# Which tier belongs next to the sink?

Dear colleague,

Put the strongest heat source nearest the sink, provided that the layer resistances stay fixed when the powers change places. For your GaN power stage and CMOS controller that proviso needs a correction, derived below.

**The rule.** Number the tiers $1,\dots,N$ away from the sink. Heat flows in one dimension and in steady state, the far end is adiabatic, and each tier releases a power $P_i\ge 0$, independent of temperature, in one plane. Let $R_1>0$ be the resistance from sink to tier 1, and $R_k>0$ that from tier $k-1$ to tier $k$. All power released at or beyond tier $k$ crosses $R_k$, so the rises $\theta_j$ above the sink temperature obey

$$\theta_k-\theta_{k-1}=R_k\sum_{i\ge k}P_i\ge 0,\qquad \theta_0=0 .$$

Hence no tier is hotter than the farthest. Summing the steps gives

$$\theta_N=\sum_{i=1}^{N}P_iS_i,\qquad S_i=\sum_{k\le i}R_k .$$

Exchanging the powers of neighbours $j$ and $j+1$ changes $\theta_N$ by $(P_j-P_{j+1})R_{j+1}$. This is negative whenever the outer power is the larger. Repeating such exchanges ends in the order $P_1\ge P_2\ge\dots\ge P_N$, which therefore minimises the peak temperature.

**Dimensional analysis.** For two tiers, the quantities $\theta_2,R_1,R_2,P_1,P_2$ contain two independent dimensions, temperature difference and power. Three groups remain. With $P=P_1+P_2$ and $\rho=R_2/R_1$,

$$\frac{\theta_2}{R_1P}=1+\rho\,\frac{P_2}{P}.$$

Let $s\le\tfrac12$ be the weaker source's share of $P$. The better order has $P_2/P=s$, the worse $1-s$. The wrong order costs $R_2P(1-2s)$ in temperature, which does not contain $R_1$: a better sink leaves this difference unchanged. Relative to the better order's rise, the cost is

$$E=\frac{\rho(1-2s)}{1+\rho s}.$$

**Limits.** Expanding the denominator in each regime, with $\delta=1-2s$, gives

| Regime | $E$ with its leading correction |
|---|---|
| $\rho s\ll1$ | $\rho(1-2s)\,(1-\rho s)$ |
| $\rho s\gg1$ | $\dfrac{1-2s}{s}\left(1-\dfrac{1}{\rho s}\right)$ |
| $s\to0$, fixed $\rho$ | $\rho-\rho(2+\rho)s$ |
| $\delta\to0$, fixed $\rho$ | $\dfrac{2\rho\delta}{2+\rho}\left(1+\dfrac{\rho\delta}{2+\rho}\right)$ |

For $0<s<\tfrac12$, the leading forms of the first two rows meet at $\rho=1/s$, where $E$ is half its large-$\rho$ limit. At fixed $\rho$, $E$ falls to half its $s=0$ value at $s=1/(4+\rho)$. These are the two crossovers.

**Your stack.** Take a model with area 10 mm², a power stage releasing 9 W and a controller releasing 1 W. Both active faces point towards the sink, so the bulk of the near die lies between the two sources. Each die is 100 µm thick and the bond between them 20 µm. For GaN I use the compiled lattice thermal conductivity 210 W/(m K) at 300 K (Toher 2017), held constant. Assumed are 100 W/(m K) for the controller die, 2 W/(m K) for the bond and $R_1=$ 2 K/W in either order.

From $r=t/(kA)$ for a layer of thickness $t$, conductivity $k$ and area $A$, the resistances are $R_b=$ 1 K/W for the bond, $r_G=$ 0.0476 K/W for GaN and $r_C=$ 0.100 K/W for the controller.

First keep $R_2=R_b+r_G$ in both orders. Then $\rho=$ 0.524 and $s=$ 0.100. The far tier rises by 21.0 K with the stronger source near the sink, and by 29.4 K with it far away, so $E=$ 0.398. The leading small-$\rho s$ form gives 0.419; its correction brings this to 0.397. The crossover $\rho=1/s=$ 10 lies above your $\rho$, and the crossover share $1/(4+\rho)=$ 0.221 lies above your $s$. The model is on the small side of both.

The relative cost $E$ of the wrong order is plotted against $\rho$ at your share $s=$ 0.100, with the same $R_2$ in both orders, together with its two leading forms. The full curve leaves the small-$\rho s$ line as $\rho$ grows and levels off towards 8. Your stack lies to the left of the crossover, where the curve is still close to that line.

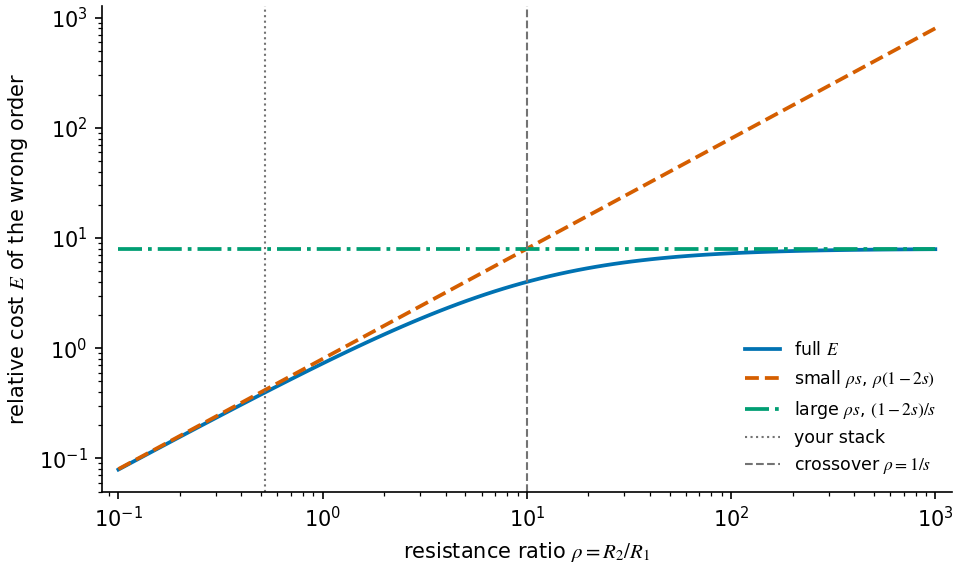

**When the layers travel.** Physically exchanging the dies also exchanges $r_G$ and $r_C$. With powers $P_G$ and $P_C$,

$$\theta_{\text{GaN near}}=R_1P+(R_b+r_G)P_C,$$
$$\theta_{\text{GaN far}}=R_1P+(R_b+r_C)P_G .$$

The second rise is now 29.9 K, so the wrong order costs 8.85 K. GaN belongs near the sink when

$$\frac{P_C}{P_G}<c^*=\frac{R_b+r_C}{R_b+r_G}=1+\frac{r_C-r_G}{R_b+r_G}.$$

For a resistive bond, $R_b\gg r_G$, this gives $c^*\simeq1+(r_C-r_G)/R_b$, and equal powers mark the boundary again as $R_b\to\infty$. For $R_b\ll r_G$,

$$c^*\simeq\frac{r_C}{r_G}-\frac{(r_C-r_G)R_b}{r_G^2}.$$

The crossover is $R_b=r_G$, where $c^*-1$ is half its bond-free value. Your model lies on the resistive-bond side, with $c^*=$ 1.050 against an actual power ratio $P_C/P_G=$ 0.111. GaN goes next to the sink. Were the ratio between 1 and $c^*$, GaN would still belong there although it was the weaker source, because the controller die would put more resistance between the tiers.